# Why is the on-resistance of a growing filament almost inversely proportional to the compliance current?

**Question**

I am modelling the programming of an electrochemical metallisation cell. A silver filament has bridged a GeSe₂ layer and now thickens sideways, while the source limits the current to a compliance value $I_c$. I treat the filament as a cylinder of radius $r$, length $L$ and resistivity $\rho$, and with two constants $v_0$ and $V_0$ I write

$$\frac{dr}{dt}=v_0\,e^{V/V_0},\qquad V=\frac{I_c\,\rho L}{\pi r^2}.$$

The growth speed is positive for every $r$, so there is no steady state, and I do not see what selects the final resistance. How do these equations lead to a law like $R_{\rm on}\approx\text{const}/I_c$? What fixes the constant, how far is the exponent from $-1$, and how does the programming time enter? I would like a derivation with bounds on the approximations, and numbers for a pulse of 1 s.

**Answer**

The programming time selects the resistance. As the filament thickens, the voltage across it drops and the growth slows exponentially. The voltage reached after a time $t$ therefore depends logarithmically on $t$ and on $I_c$, and this voltage is the "constant" in $R_{\rm on}=V/I_c$. Your equations can be integrated in closed form, which gives both the law and a bound on its error.

## 1. Premises and conventions

1. **Geometry.** The filament is a uniform cylinder of fixed length $L$ that joins the electrodes and stays a cylinder as it grows. It is ohmic, with a resistivity $\rho$ that does not depend on $r$, so its resistance is $R=\rho L/(\pi r^2)$. There is no series resistance.

2. **Current.** The filament carries the whole cell current. Electronic leakage through the electrolyte is set to zero. The ionic current is left out of the current balance, and section 7 bounds it.

3. **Kinetics.** Growth is limited by the electron transfer $\mathrm{Ag^+}+e^-\rightleftharpoons\mathrm{Ag}$ at the side wall. The silver anode replenishes the ions, so their concentration is constant. The reaction obeys the Butler–Volmer law with a constant exchange current density $j_0$ and a constant transfer coefficient $\beta$ for deposition, $0<\beta<1$.

4. **Driving force.** The whole side wall is assigned a single overpotential $\eta=\gamma V$, where $V$ is the cell voltage and $\gamma$ is a constant with $0<\gamma\le1$. The quantities $V$, $\eta$ and the ionic current density $j$ are counted positive in the direction that deposits silver.

5. **Temperature.** The temperature $T$ is uniform and constant.

6. **Source.** The source holds a voltage $V_s$ while the current is below $I_c$, and holds the current at $I_c$ afterwards. At the moment of bridging the filament is thin enough that $V_s/R<I_c$. The clock starts when the current reaches $I_c$, so $V(0)=V_s$ and $t$ is the time spent in compliance. The pulse ends with the voltage being set to zero.

Below, $q$ is the elementary charge, $k_B$ is Boltzmann's constant and $\ln$ is the natural logarithm.

## 2. The growth law

By premise 3 the ionic current density at the side wall is

$$j=j_0\left[\exp\!\left(\frac{\beta q\eta}{k_BT}\right)-\exp\!\left(-\frac{(1-\beta)\,q\eta}{k_BT}\right)\right].\tag{1}$$

The first term is deposition and the second is dissolution. In a time $dt$ a wall element of area $dA$ gains $j\,dA\,dt/q$ atoms, because each singly charged ion takes one electron. If each atom adds a volume $\Omega_{\rm a}$, the wall advances by $dr=\Omega_{\rm a}\,j\,dt/q$. Insert $\eta=\gamma V$ and define

$$v_0=\frac{\Omega_{\rm a}j_0}{q},\qquad V_0=\frac{k_BT}{\beta\gamma q},\qquad u=\frac{V}{V_0}.\tag{2}$$

The first exponent in (1) is then $u$ and the second is $-(1-\beta)u/\beta=u-u/\beta$, so

$$\frac{dr}{dt}=v_0\,e^{u}\left(1-e^{-u/\beta}\right).\tag{3}$$

This speed vanishes at $V=0$. The radius therefore keeps the value it had at the end of the pulse, and the stored resistance is

$$R_{\rm on}=\frac{V(t)}{I_c}=\frac{V_0\,u(t)}{I_c}.\tag{4}$$

For $u\gg1$ the bracket in (3) tends to one. Dropping it gives your growth law,

$$\frac{dr}{dt}=v_0\,e^{u}.\tag{5}$$

Sections 3 to 6 work with (5), and section 7 bounds the change in $u$ when the bracket is restored.

## 3. Integration at constant current

In compliance, premises 1 and 2 give $V=I_c\rho L/(\pi r^2)$. Let $a$ be the radius at which this voltage would equal $V_0$:

$$a=\sqrt{\frac{I_c\,\rho L}{\pi V_0}},\qquad u=\frac{a^2}{r^2},\qquad r=a\,u^{-1/2}.\tag{6}$$

The initial values are $u_0=V_s/V_0$ and $r_0=a\,u_0^{-1/2}$.

Since $dr/dt>0$, the radius increases and $u$ decreases monotonically, so $u$ can serve as the integration variable. From (6), $dr=-\tfrac12 a\,u^{-3/2}\,du$, and (5) becomes

$$dt=\frac{e^{-u}}{v_0}\,dr=-\frac{a}{2v_0}\,u^{-3/2}e^{-u}\,du.$$

Integrating from the start of compliance gives

$$t=\frac{a}{2v_0}\,\bigl[G(u)-G(u_0)\bigr],\qquad G(u)=\int_u^\infty s^{-3/2}e^{-s}\,ds.\tag{7}$$

The function $G$ is the upper incomplete gamma function $\Gamma(-\tfrac12,u)$. One integration by parts gives $G=2u^{-1/2}e^{-u}-2\int_u^\infty s^{-1/2}e^{-s}\,ds$. The substitution $s=y^2$ turns the remaining integral into $\sqrt\pi\,\operatorname{erfc}\sqrt u$, where erfc is the complementary error function. Hence

$$G(u)=\frac{2e^{-u}}{\sqrt u}-2\sqrt\pi\,\operatorname{erfc}\sqrt u.\tag{8}$$

The integrand in (7) is positive and is not integrable at $s=0$. Thus $G$ falls monotonically from infinity at $u\to0$ to zero at $u\to\infty$, and (7) has one solution $u$ for each $t\ge0$.

The initial condition can be absorbed into a shift of the time origin:

$$t+t_0=\frac{a}{2v_0}\,G(u),\qquad t_0=\frac{a}{2v_0}\,G(u_0).\tag{9}$$

Here $t_0$ is the time that (5) would need, at the current $I_c$, to take the radius from zero to $r_0$. The source voltage enters (9) through $t_0$ and nowhere else. "Long growth" will mean $t\gg t_0$, and in that limit the final state loses its dependence on $V_s$ and $r_0$.

## 4. The logarithmic law and its error

To extract the behaviour at large $u$, put $s=u+x$ in the integral for $G$ and take out the value of the integrand at the lower limit:

$$G(u)=u^{-3/2}e^{-u}\,g(u),\qquad g(u)=\int_0^\infty e^{-x}\left(1+\frac xu\right)^{-3/2}dx.\tag{10}$$

For $x>0$ the factor $(1+x/u)^{-3/2}$ is smaller than one, so $g<1$. Because $\ln(1+x/u)<x/u$, the same factor is larger than $e^{-3x/(2u)}$, so $g$ exceeds $\int_0^\infty e^{-x[1+3/(2u)]}\,dx$. Evaluating this integral gives

$$\frac{2u}{2u+3}<g(u)<1,\tag{11}$$

and therefore $g\to1$ as $u\to\infty$.

Now insert (10) into (9) and use $a\,u^{-1/2}=r$:

$$t+t_0=g(u)\,\frac{r/(2u)}{v_0\,e^{u}}.\tag{12}$$

This equation shows what selects the radius. From (5) and (6), $d\ln(dr/dt)/dr=-2u/r$, so $r/(2u)$ is the local distance over which the growth speed falls by a factor $e$. The denominator $v_0e^u$ is the present speed. For $g$ near one and $t\gg t_0$, equation (12) says that the filament has reached the radius at which covering one more such distance, at the present speed, would take as long as the pulse has lasted.

Solve (12) for $e^u$, write $t+t_0=t\,(1+t_0/t)$ and take the logarithm:

$$u=\ln\frac{r}{2u\,v_0t}-\delta,\qquad \delta=\ln\!\left(1+\frac{t_0}{t}\right)-\ln g(u).\tag{13}$$

Both contributions to $\delta$ are positive. By (11), $-\ln g<\ln[1+3/(2u)]$, and applying $\ln(1+y)<y$ to each contribution gives

$$0<\delta<\frac{3}{2u}+\frac{t_0}{t}.\tag{14}$$

For $u\gg1$ and $t\gg t_0$ the term $\delta$ is therefore small compared with one. Dropping it and restoring $V=V_0u$ gives the logarithmic law

$$\boxed{\,V\simeq V_0\ln\frac{r\,V_0}{2v_0t\,V}\,}\qquad(V\gg V_0,\quad t\gg t_0).\tag{15}$$

With $r$ and $V$ taken from the solution of (7), the right-hand side exceeds $V$ by $V_0\delta$. By (14), the relative error $\delta/u$ is less than $3/(2u^2)+t_0/(ut)$.

The two conditions in (15) bound the pulse length from opposite sides. Since $G$ decreases, (9) shows that $u$ stays above a chosen value $u_*<u_0$ as long as $t+t_0<(a/2v_0)\,G(u_*)$. The window for the law is thus

$$t_0\ll t<\frac{a}{2v_0}\,G(u_*)-t_0.\tag{16}$$

Such a window exists when $G(u_0)\ll G(u_*)$. Shifting the integration variable in $G(u_0)$ by $u_0-u_*$ gives $G(u_0)<e^{-(u_0-u_*)}\,G(u_*)$. It is therefore sufficient that $V_s$ exceed $u_*V_0$ by enough to make $e^{-(u_0-u_*)}\ll1$.

## 5. The resistance as an explicit function of the current

Equation (15) is implicit, since $r$ and $V$ both appear on its right-hand side. To eliminate $r$, define the dimensionless number $\Lambda$ and the current $I_*$ by

$$\Lambda=\frac{a}{2v_0t}=\sqrt{\frac{I_c}{I_*}},\qquad I_*=\frac{4\pi V_0\,v_0^2\,t^2}{\rho L}.\tag{17}$$

The second form of $\Lambda$ follows by squaring the first and inserting (6). Since $r/(2uv_0t)=\Lambda\,u^{-3/2}$, equation (13) reads

$$u+\tfrac32\ln u=\ln\Lambda-\delta.\tag{18}$$

Let $u_W$ be the solution with $\delta$ set to zero:

$$u_W+\tfrac32\ln u_W=\ln\Lambda.\tag{19}$$

The function $u+\tfrac32\ln u$ increases with a slope greater than one. Its values at $u_W$ and at $u$ differ by $\delta$, so the mean value theorem gives

$$0<u_W-u<\delta.\tag{20}$$

To solve (19), multiply it by $\tfrac23$, exponentiate, and multiply by $\tfrac23$ again:

$$\tfrac23u_W\;e^{2u_W/3}=\tfrac23\,\Lambda^{2/3}.$$

The principal branch of the Lambert function $W(y)$ is defined for $y>0$ as the positive solution of $We^W=y$. Hence $u_W=\tfrac32W(\tfrac23\Lambda^{2/3})$, and (4) gives the compliance law

$$\boxed{\,R_{\rm on}\simeq\frac{3V_0}{2I_c}\;W\!\left[\frac23\left(\frac{I_c}{I_*}\right)^{1/3}\right]}\tag{21}$$

By (20), this overestimates the resistance that follows from (7) by a fraction smaller than $\delta/u$.

The factor multiplying $1/I_c$ is logarithmic in the current. For $\ln\Lambda>1$, equation (19) requires $u_W>1$. Then $\ln u_W>0$, and (19) gives $u_W<\ln\Lambda$. Inserting this upper bound into the logarithm in (19) gives a lower bound:

$$\ln\Lambda-\tfrac32\ln\ln\Lambda<u_W<\ln\Lambda,\qquad \ln\Lambda=\tfrac12\ln\frac{I_c}{I_*}.\tag{22}$$

So the product $I_cR_{\rm on}$ in (21) equals $\tfrac12V_0\ln(I_c/I_*)$, less a correction bounded by $\tfrac32V_0\ln\ln\Lambda$.

## 6. The exponent and the dependence on time

Define the local exponent $n$ by

$$n=-\frac{\partial\ln R_{\rm on}}{\partial\ln I_c},$$

with $t$, $V_s$ and the cell parameters held fixed. It can be found from (7) without dropping $\delta$. In terms of $\Lambda$, equation (7) is

$$G(u)-G(u_0)=\frac1\Lambda.\tag{23}$$

At fixed $u_0$, the quantities $I_c$, $t$, $\rho$, $L$ and $v_0$ thus act on $u$ through the single combination $\Lambda$. Differentiating (23) gives

$$u^{-3/2}e^{-u}\,du=\frac{d\ln\Lambda}{\Lambda}.$$

From (9) and (17), $1/\Lambda=G(u)\,t/(t+t_0)$. With (10), the factors $u^{-3/2}e^{-u}$ cancel and leave

$$\frac{du}{d\ln\Lambda}=g(u)\,\frac{t}{t+t_0},\tag{24}$$

which lies between zero and one.

By (4), $\ln R_{\rm on}=\ln V_0+\ln u-\ln I_c$, and by (17), $\partial\ln\Lambda/\partial\ln I_c=\tfrac12$. Therefore

$$n=1-\frac{g(u)}{2u}\,\frac{t}{t+t_0},\qquad\text{so that}\qquad 1-\frac{1}{2u}<n<1.\tag{25}$$

The resistance falls slightly more slowly than $1/I_c$, and the exponent differs from one by less than $1/(2u)$. The sign of the difference follows from (24): a larger current gives a larger $\Lambda$, and hence a higher voltage at the end of a pulse of given length.

The explicit law (21) has a corresponding exponent. Differentiating (19) gives $(u_W+\tfrac32)\,d\ln u_W=\tfrac12\,d\ln I_c$, so

$$n_W=1-\frac{1}{2u_W+3}.\tag{26}$$

Three further consequences follow from (23) and (24).

**Programming time.** Since $\Lambda\propto I_c^{1/2}/t$, a change in $\ln t$ acts on $u$ with $-2$ times the weight of a change in $\ln I_c$. The latter has $\partial\ln u/\partial\ln I_c=1-n$, so

$$\frac{\partial\ln R_{\rm on}}{\partial\ln t}=-2\,(1-n).\tag{27}$$

The departure from $1/I_c$ and the decrease of the resistance with pulse length are tied together by a relation with no free parameter. In finite form, multiplying $I_c$ by $k^2$ gives the same final voltage as dividing $t$ by $k$.

**Cell parameters.** Since $\Lambda\propto(\rho L)^{1/2}/v_0$, at fixed current and time

$$\frac{\partial\ln R_{\rm on}}{\partial\ln(\rho L)}=1-n,\qquad \frac{\partial\ln R_{\rm on}}{\partial\ln v_0}=-2\,(1-n).\tag{28}$$

For $V\gg V_0$ the programmed resistance is thus insensitive to the resistivity and length of the filament. A more resistive filament grows to a larger cross-section, which offsets most of the increase in $\rho L$.

**Filament size.** From $\pi r^2=\rho L/R_{\rm on}$, the cross-section has the local exponent $\partial\ln(\pi r^2)/\partial\ln I_c=n$. The volume $\pi r^2L$ of the filament is therefore nearly proportional to the compliance current.

## 7. Bounds on the two terms that were dropped

**Dissolution.** Let $\tilde u$ be the reduced voltage at time $t$ under the full law (3). The steps that led to (7) now give

$$t=\frac{a}{2v_0}\int_{\tilde u}^{u_0}\frac{s^{-3/2}e^{-s}}{1-e^{-s/\beta}}\,ds.$$

Over the range of integration the denominator lies between $1-e^{-\tilde u/\beta}$ and one. It follows that

$$\frac{a}{2v_0}\bigl[G(\tilde u)-G(u_0)\bigr]=\theta\,t,\qquad 1-e^{-\tilde u/\beta}<\theta<1.$$

Comparison with (7) shows that $\tilde u$ is the solution without dissolution at the earlier time $\theta t$, so $\tilde u>u$. By (24), $u$ changes by less than one per unit of $\ln t$, so $\tilde u-u<-\ln\theta$. Using the lower bound on $\theta$ and then $\tilde u>u$,

$$0<\tilde u-u<-\ln\!\left(1-e^{-u/\beta}\right).\tag{29}$$

The shift is exponentially small for $u\gg1$, the condition already used in (15).

**Ionic current.** The side wall has the area $2\pi rL$, and (1) gives $j<j_0e^u$. The ionic current is therefore less than $2\pi aLj_0\,u^{-1/2}e^u$. The derivative of $u^{-1/2}e^u$ is $(u-\tfrac12)\,u^{-3/2}e^u$, which is positive for $u>\tfrac12$. As long as $u>\tfrac12$, this bound is largest at the start of compliance, and

$$I_{\rm ion}<2\pi r_0L\,j_0\,e^{u_0}.\tag{30}$$

Leaving the ionic current out of the balance in premise 2 is consistent when the right-hand side of (30) is much smaller than $I_c$.

## 8. Numbers for a silver filament in GeSe₂ programmed for 1 s

Take $T$ = 300 K, a source voltage $V_s$ = 0.8 V and a time in compliance $t$ = 1 s. The cell is described by the following assumed parameters, so the results are those of the model and are not measured properties of silver or GeSe₂.

| Assumed parameter | Value |
|---|---|
| Filament length $L$ | 50 nm |
| Effective filament resistivity $\rho$ | 5 × 10⁻⁵ Ω m |
| Volume per deposited atom $\Omega_{\rm a}$ | 0.02 nm³ |
| Exchange current density $j_0$ | 0.01 A/m² |
| Transfer coefficient $\beta$ | 0.5 |
| Overpotential fraction $\gamma$ | 1 |

Equation (2) gives $V_0$ = 51.7 mV and $v_0$ = 0.00125 nm/s, so that $u_0$ = 15.5. Equation (17) gives $I_*$ = 4.05 × 10⁻¹³ A.

At $I_c$ = 10 µA the scale radius is $a$ = 12.4 nm, and compliance begins at $r_0$ = 3.15 nm. The time shift is $t_0$ = 1.43 × 10⁻⁵ s, much shorter than the pulse. By (16) with $u_*=3$, the voltage stays above $3V_0$ for 33.7 s, so the pulse lies inside that window.

With $\ln\Lambda$ = 8.51, solving (23) with (8) gives $u$ = 5.69. The pulse ends at $V$ = 0.294 V and $r$ = 5.20 nm, and the stored resistance is $R_{\rm on}$ = 29.4 kΩ.

The right-hand side of the logarithmic law (15) is 0.305 V. It exceeds $V$ by 3.7 %, within the bound of 4.6 % that follows from (14). By (29), dissolution shifts $u$ by less than 1.1 × 10⁻⁵. By (30), the ionic current is less than 5.2 × 10⁻⁶ times $I_c$.

Repeating the solution at a lower and a higher current gives:

| $I_c$ (µA) | $r$ (nm) | $V$ (V) | $R_{\rm on}$ from (23) (kΩ) | $R_{\rm on}$ from (21) (kΩ) | $n$ from (25) | $n_W$ from (26) |
|---|---|---|---|---|---|---|
| 1 | 1.80 | 0.247 | 247 | 256 | 0.918 | 0.923 |
| 10 | 5.20 | 0.294 | 29.4 | 30.3 | 0.929 | 0.932 |
| 100 | 15.2 | 0.343 | 3.43 | 3.51 | 0.937 | 0.940 |

At the middle current, (27) gives a local decrease of the resistance with pulse length as $t^{-m}$, with $m=2(1-n)$ = 0.142. Across the table the compliance current rises by a factor of 100, while the final voltage rises by a factor of 1.39. The on-resistance of the model cell therefore falls by a factor of 71.9, which corresponds to $R_{\rm on}\propto I_c^{-\bar n}$ with a mean exponent $\bar n$ = 0.928.

How constant is the "constant" in $R_{\rm on}\approx\text{const}/I_c$? The plot shows the product $I_cR_{\rm on}=V$ from (23) for pulses of 0.01 s, 0.1 s and 1 s, with $V_s$ = 0.8 V and the same cell parameters, together with the explicit law (21), which lies slightly above the solution for the longest pulse. An exact $1/I_c$ law would give a horizontal line, whereas the product rises almost linearly with $\ln I_c$, and shortening the pulse by one decade raises it as much as increasing the current by two decades.

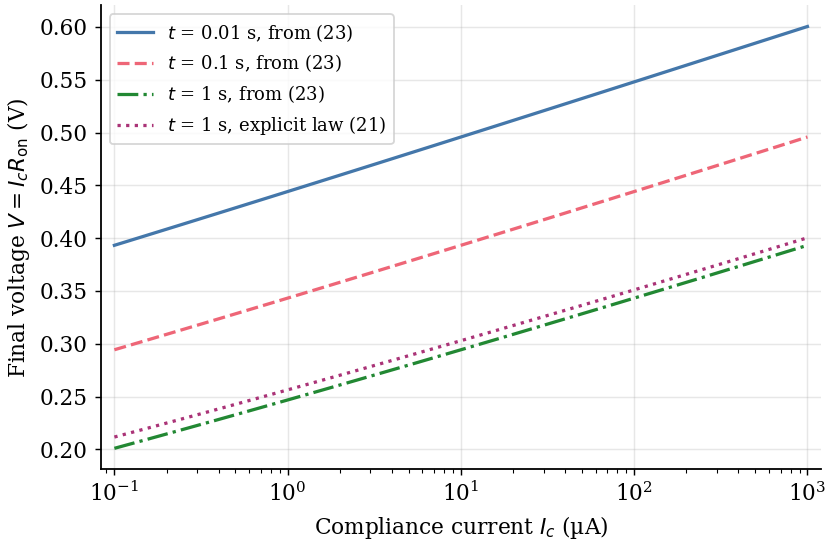

